For a function $f$ of direction with cubic symmetry, Houston's quadrature replaces the mean over the unit sphere by three values:

$$\langle f\rangle\;\approx\;\frac{10\,f_{[100]}+16\,f_{[110]}+9\,f_{[111]}}{35}.$$

Each comment below takes up one phrase of this result and its elastic use, poses it as a problem and solves it. Conventions: $\mathbf n=(x,y,z)$ is a unit vector, $\langle\cdot\rangle$ is the mean over all its directions, and cubic symmetry means invariance under every permutation and every sign change of $x,y,z$. Two combinations recur:

$$e=x^2y^2+y^2z^2+z^2x^2,\qquad P=x^2y^2z^2 .$$

## Comment 1. On "cubic symmetry"

**Problem.** Show that a cubic-symmetric polynomial in the direction cosines, of degree at most 7, has the form $a_0+a_1e+a_2P$ on the unit sphere.

**Solution.** If the polynomial as written is symmetric only on the sphere, average it over all permutations and sign changes. This keeps its values on the sphere and does not raise its degree.

Invariance under sign changes removes every odd power of $x$, $y$ or $z$. What remains is a symmetric polynomial in $x^2,y^2,z^2$. By the fundamental theorem of symmetric polynomials it is a polynomial in $x^2+y^2+z^2$, $e$ and $P$, and the first of these equals 1. Since $e$ has degree 4 and $P$ degree 6, the next products, beginning with $e^2$, have degree 8 or more. Through degree 7 the terms $1$, $e$ and $P$ therefore suffice. For example,

$$x^4+y^4+z^4=1-2e,\qquad x^6+y^6+z^6=1-3e+3P .$$

Three unknown coefficients call for three directions.

## Comment 2. On "average"

**Problem.** Find $\langle e\rangle$, $\langle P\rangle$ and, for later use, $\langle e^2\rangle$.

**Solution.** Take three independent Gaussian variables of zero mean and unit variance. Their joint density depends on the radius $r$ alone, so radius and direction are independent. The moment of a monomial of degree $2m$, with $m=i+j+k$, is then the product of $\langle r^{2m}\rangle=(2m+1)!!$ and the sphere mean. It is also the product of three one-dimensional moments. Hence

$$\langle x^{2i}y^{2j}z^{2k}\rangle=\frac{(2i-1)!!\,(2j-1)!!\,(2k-1)!!}{(2m+1)!!},\qquad (-1)!!=1 .$$

This gives

$$\langle e\rangle=\frac{3}{5!!}=\frac15,\qquad \langle P\rangle=\frac1{7!!}=\frac1{105}.$$

Squaring $e$ gives three terms of the type $x^4y^4$, and cross terms that add up to $2P(x^2+y^2+z^2)=2P$. Therefore

$$\langle e^2\rangle=3\cdot\frac{3\cdot3}{9!!}+\frac2{105}=\frac1{35}+\frac2{105}=\frac1{21}.$$

## Comment 3. On "the three lowest cubic harmonics"

**Problem.** Fit $f$ at $[100]$, $[110]$ and $[111]$ by the three lowest cubic harmonics, and show that the constant term of the fit is Houston's average.

**Solution.** Up to normalisation the harmonics are

$$K_0=1,\qquad K_4=\frac15-e,\qquad K_6=P-\frac{e}{11}+\frac2{231}.$$

To see that they are harmonics, restore powers of $r^2=x^2+y^2+z^2$ until each is homogeneous, and apply the Laplacian. For $K_4$, both $r^4/5$ and $e$ give $4r^2$, which cancel. For $K_6$, use $\nabla^2P=2e$, $\nabla^2(r^2e)=22e+4r^4$ and $\nabla^2r^6=42r^4$. The terms in $e$ cancel, and so do those in $r^4$.

Harmonics of nonzero degree have zero mean over the sphere. In a fit $f\approx b_0+b_4K_4+b_6K_6$ the average is thus $b_0$. Because $K_0,K_4,K_6$ span the same functions as $1,e,P$, the fit can be averaged through weights that reproduce the means of $1,e,P$:

| direction | $e$ | $P$ | weight |
|---|---|---|---|
| $[100]$ | 0 | 0 | $w_1$ |
| $[110]$ | 1/4 | 0 | $w_2$ |
| $[111]$ | 1/3 | 1/27 | $w_3$ |

$$w_1+w_2+w_3=1,\qquad \frac{w_2}{4}+\frac{w_3}{3}=\frac15,\qquad \frac{w_3}{27}=\frac1{105}.$$

Solving from the right, $w_3=9/35$, then $w_2=16/35$, then $w_1=10/35$. The system is triangular with nonzero diagonal, so the weights are unique.

## Comment 4. On "exact through sixth order"

**Problem.** Find where exactness ends, and by how much the rule then misses.

**Solution.** Comments 1 and 3 give exactness for cubic-symmetric polynomials through degree 7. Degree 7 adds no function beyond degree 6, so "through sixth order" names the last order that brings a new term. At degree 8 test $e^2$. The rule gives

$$\frac{16}{35}\cdot\frac1{16}+\frac9{35}\cdot\frac19=\frac2{35},$$

while the mean is $1/21$. The excess is $1/105$. With $S=x^4+y^4+z^4=1-2e$, the excess for $S^2$ is four times as large, $4/105$, because the terms $1$ and $e$ contribute none. This number returns in Comment 8.

## Comment 5. On "the sum of $v^{-3}$"

**Problem.** Show why the directional function for a Debye temperature is $f=\sum_i v_i^{-3}$, where $v_i(\mathbf n)$ are the three sound speeds.

**Solution.** Let $\omega=v_i(\mathbf n)\,k$ on each acoustic branch. At angular frequencies up to $\omega$, the wave vectors in direction $\mathbf n$ reach $k=\omega/v_i$. With $1/(2\pi)^3$ states per unit volume of crystal and of $k$ space, the number of modes per volume is

$$\sum_i\frac{1}{(2\pi)^3}\int d\Omega\int_0^{\omega/v_i}k^2\,dk=\frac{\omega^3}{6\pi^2}\,J,\qquad J=\Big\langle\sum_i v_i^{-3}\Big\rangle .$$

The Debye convention used here cuts off this count at all $3n$ modes, where $n$ is the number of atoms per volume, every atom of the basis included. With $k_B\theta=\hbar\omega_D$,

$$\theta=\frac{\hbar}{k_B}\left(\frac{18\pi^2n}{J}\right)^{1/3}.$$

The inverse cube is averaged before the root is taken. Averaging the speeds first would count different modes whenever $v_i$ depends on direction.

## Comment 6. On "closed"

**Problem.** Write Houston's $J$ in elastic constants.

**Solution.** Measure stiffness in units of $C_{44}$ and set

$$\alpha=\frac{C_{11}}{C_{44}}-1,\qquad \beta=\frac{C_{12}}{C_{44}}+1,\qquad \eta=\alpha-\beta .$$

Take a mechanically stable crystal with $\alpha,\beta>0$. The Christoffel matrix divided by $C_{44}$ has the elements

$$\Gamma_{ii}=1+\alpha n_i^2,\qquad \Gamma_{ij}=\beta n_in_j\quad(i\ne j).$$

Its eigenvalues $\lambda_i$ give $v_i^2=\lambda_iC_{44}/\rho$, with $\rho$ the mass density. Along the three axes the eigenvectors follow from symmetry:

| direction | longitudinal $\lambda$ | transverse $\lambda$ |
|---|---|---|
| $[100]$ | $1+\alpha$ | $1,\ 1$ |
| $[110]$ | $1+(\alpha+\beta)/2$ | $1,\ 1+\eta/2$ |
| $[111]$ | $1+(\alpha+2\beta)/3$ | $1+\eta/3$, twice |

Let $F=\sum_i\lambda_i^{-3/2}$, so that $f=(\rho/C_{44})^{3/2}F$. Houston's value of $\langle F\rangle$ is

$$Q=\frac{10F_{[100]}+16F_{[110]}+9F_{[111]}}{35},$$

and the closed Debye temperature is

$$\theta_H=\frac{\hbar}{k_B}\sqrt{\frac{C_{44}}{\rho}}\left(\frac{18\pi^2n}{Q}\right)^{1/3}.$$

The Zener ratio is $A=2C_{44}/(C_{11}-C_{12})=2/(2+\eta)$. A ratio below one means $\eta>0$, and isotropy means $\eta=0$.

## Comment 7. On the directions in between

**Problem.** To judge $Q$, the full mean $\langle F\rangle$ is needed. Find $F$ in an arbitrary direction, and show that it depends on direction through $e$ and $P$ alone.

**Solution.** The trace of $\Gamma$ is $3+\alpha$. Subtract a third of it from the diagonal: $M=\Gamma-(1+\alpha/3)I$ has zero trace, diagonal elements $\alpha(n_i^2-1/3)$ and unchanged off-diagonal ones. Multiplying out with $x^2+y^2+z^2=1$,

$$\mathrm{Tr}\,M^2=\frac23R,\qquad R=\alpha^2-3(\alpha^2-\beta^2)e,$$

$$\det M=\frac{2\alpha^3}{27}-\frac{\alpha(\alpha^2-\beta^2)}{3}\,e+(\alpha-\beta)^2(\alpha+2\beta)\,P .$$

The eigenvalues $\mu$ of $M$ obey $\mu^3-\tfrac13R\mu-\det M=0$. Put $\mu=\tfrac23\sqrt R\cos\psi$ and use $4\cos^3\psi-3\cos\psi=\cos3\psi$. The cubic becomes $\cos3\psi=27\det M/(2R^{3/2})$, and so

$$\lambda_k=1+\frac\alpha3+\frac23\sqrt R\,\cos\!\left[\frac13\arccos\frac{27\det M}{2R^{3/2}}+\frac{2\pi k}{3}\right],\qquad k=0,1,2 .$$

Since $0\le e\le1/3$, $R$ lies between $\alpha^2$ and $\beta^2$ and stays positive. Direction enters through $e$ and $P$ alone, which proves that $F$ has the symmetry the quadrature requires. With $u=\cos\vartheta$ and azimuth $\varphi$, symmetry reduces the full mean to

$$\langle F\rangle=\frac4\pi\int_0^{\pi/4}d\varphi\int_0^1du\,F .$$

## Comment 8. On "error grows with anisotropy"

**Problem.** At fixed $\beta$, find the leading error $Q-\langle F\rangle$ for small $\eta$, and its sign.

**Solution.** Write $\Gamma=I+\beta\,\mathbf n\mathbf n^T+\eta D$ with $D=\mathrm{diag}(x^2,y^2,z^2)$. At $\eta=0$ the eigenvalues are $L=1+\beta$ along $\mathbf n$, and 1 twice across it. Let $g(\lambda)=\lambda^{-3/2}$, so $F=\mathrm{Tr}\,g(\Gamma)$.

*First order.* The term is $\eta\,[g'(L)S+g'(1)(1-S)]$, since $\mathbf n^TD\mathbf n=S$ and $\mathrm{Tr}\,D=1$. It has degree 4, so the rule integrates it without error.

*Second order.* Choose transverse axes $t$ that diagonalise $D$ within the transverse plane. Second-order perturbation theory for the eigenvalues then gives

$$\eta^2\left[\frac{g''(L)}2S^2+\frac{g'(L)-g'(1)}{L-1}\sum_tD_{nt}^2+\frac{g''(1)}2\sum_tD_{tt}^2\right].$$

With $S_6=x^6+y^6+z^6$ the two sums are

$$\sum_tD_{nt}^2=S_6-S^2,\qquad \sum_tD_{tt}^2=S-2S_6+S^2 .$$

The parts in $S$ and $S_6$ have degree at most 6 and cause no error. The coefficient of $S^2$ is

$$c=\frac{g''(L)+g''(1)}2-\frac{g'(L)-g'(1)}{L-1}
=\frac{15}8\left(1+L^{-7/2}\right)-\frac32\,\frac{1-L^{-5/2}}{L-1}.$$

By Comment 4 the rule overshoots $\langle S^2\rangle$ by $4/105$. Hence

$$Q-\langle F\rangle=\frac{4c}{105}\,\eta^2+O(\eta^3).$$

*Sign.* The first fraction in $c$ is the mean of the end values of $g''$ on the interval from 1 to $L$. The second is the mean of $g''$ over that interval. As $g''$ is strictly convex and $L>1$, the end values win and $c>0$. For small $\eta$ of either sign, and so for $A$ on either side of one, Houston's rule overestimates $J$ and underestimates $\theta$. Because $\theta\propto J^{-1/3}$,

$$\frac{\delta\theta}{\theta}=-\frac{4c}{315}\,\frac{\eta^2}{2+L^{-3/2}}+O(\eta^3).$$

The error starts quadratically in the anisotropy. This expansion assumes small $\eta$; a larger $\eta$ calls for the integral of Comment 7.

## Comment 9. On KBr, with a Zener ratio below one

**Problem.** Find the elastic Debye temperature of KBr by Houston's rule, compare it with the full directional mean, and follow the error as the anisotropy is turned on.

**Solution.** The compiled values are $a=$ 6.6 Å (300 K, listed by Wikipedia) and $C_{11}=$ 34.76 GPa, $C_{12}=$ 5.7 GPa, $C_{44}=$ 5.07 GPa (listed by Oses 2018, temperature not stated). The atomic masses are 39.098 amu for K and 79.904 amu for Br. The cubic cell of rock salt holds four formula units, so

$$n=\frac8{a^3},\qquad \rho=\frac{4(m_{\rm K}+m_{\rm Br})}{a^3},$$

which gives a density of 2749 kg/m³. The reduced constants are $\alpha=$ 5.86, $\beta=$ 2.12 and $\eta=$ 3.73. The Zener ratio is 0.349, below one as required.

Comment 6 supplies the speeds in m/s and the values of $F$:

| direction | longitudinal | transverse | transverse | $F$ |
|---|---|---|---|---|
| $[100]$ | 3560 | 1360 | 1360 | 2.06 |
| $[110]$ | 3030 | 1360 | 2300 | 1.30 |
| $[111]$ | 2840 | 2030 | 2030 | 0.705 |

Of the three directions, the cube axis has the largest $F$: both of its shear waves travel at the low speed $\sqrt{C_{44}/\rho}$.

The weights 10, 16 and 9 combine the last column into $Q=$ 1.361. Houston's Debye temperature is then

$\theta_H=$ 159.4 K.

Numerical integration of the formula in Comment 7 gives $\langle F\rangle=$ 1.222, and with it $\theta=$ 165.3 K. The three-direction value is too low by 3.5 percent. The sign is the one derived for small $\eta$, here confirmed by the integral at the full anisotropy of KBr.

To follow the growth of the error, take two model crystals that keep $C_{12}$ and $C_{44}$ of KBr but have an assumed fraction, one quarter or one half, of its $\eta$. Their $C_{11}$ is $C_{44}(1+\beta+\eta)$ with the reduced $\eta$. The last row is KBr itself.

| fraction of $\eta$ | $A$ | excess of $J$ in percent | deficit of $\theta$ in percent |
|---|---|---|---|
| 1/4 | 0.682 | 1.34 | 0.443 |
| 1/2 | 0.517 | 4.15 | 1.35 |
| 1 | 0.349 | 11.3 | 3.52 |

Down the table $A$ moves away from one and both errors grow. The cube root makes the relative error of $\theta$ smaller than that of $J$ in every row.

The deficit of $\theta$ grows more slowly than the quadratic law of Comment 8 predicts: at the full $\eta$ of KBr that law gives 10.1 percent, the directional mean only 3.52 percent. Both are plotted against the fraction of $\eta$, with $C_{12}$ and $C_{44}$ held at their KBr values, so that $\beta=$ 2.12 throughout.

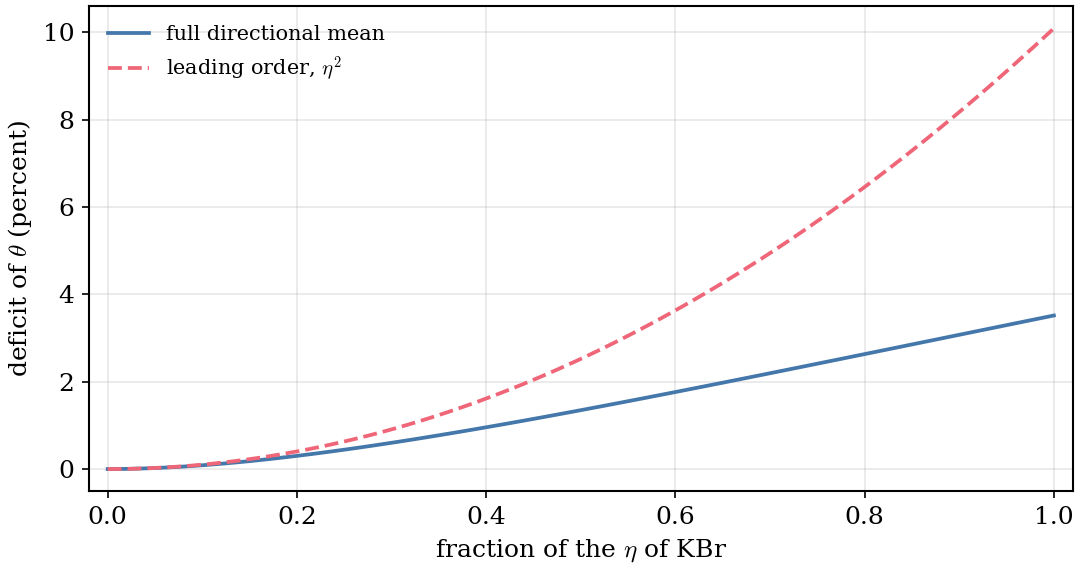

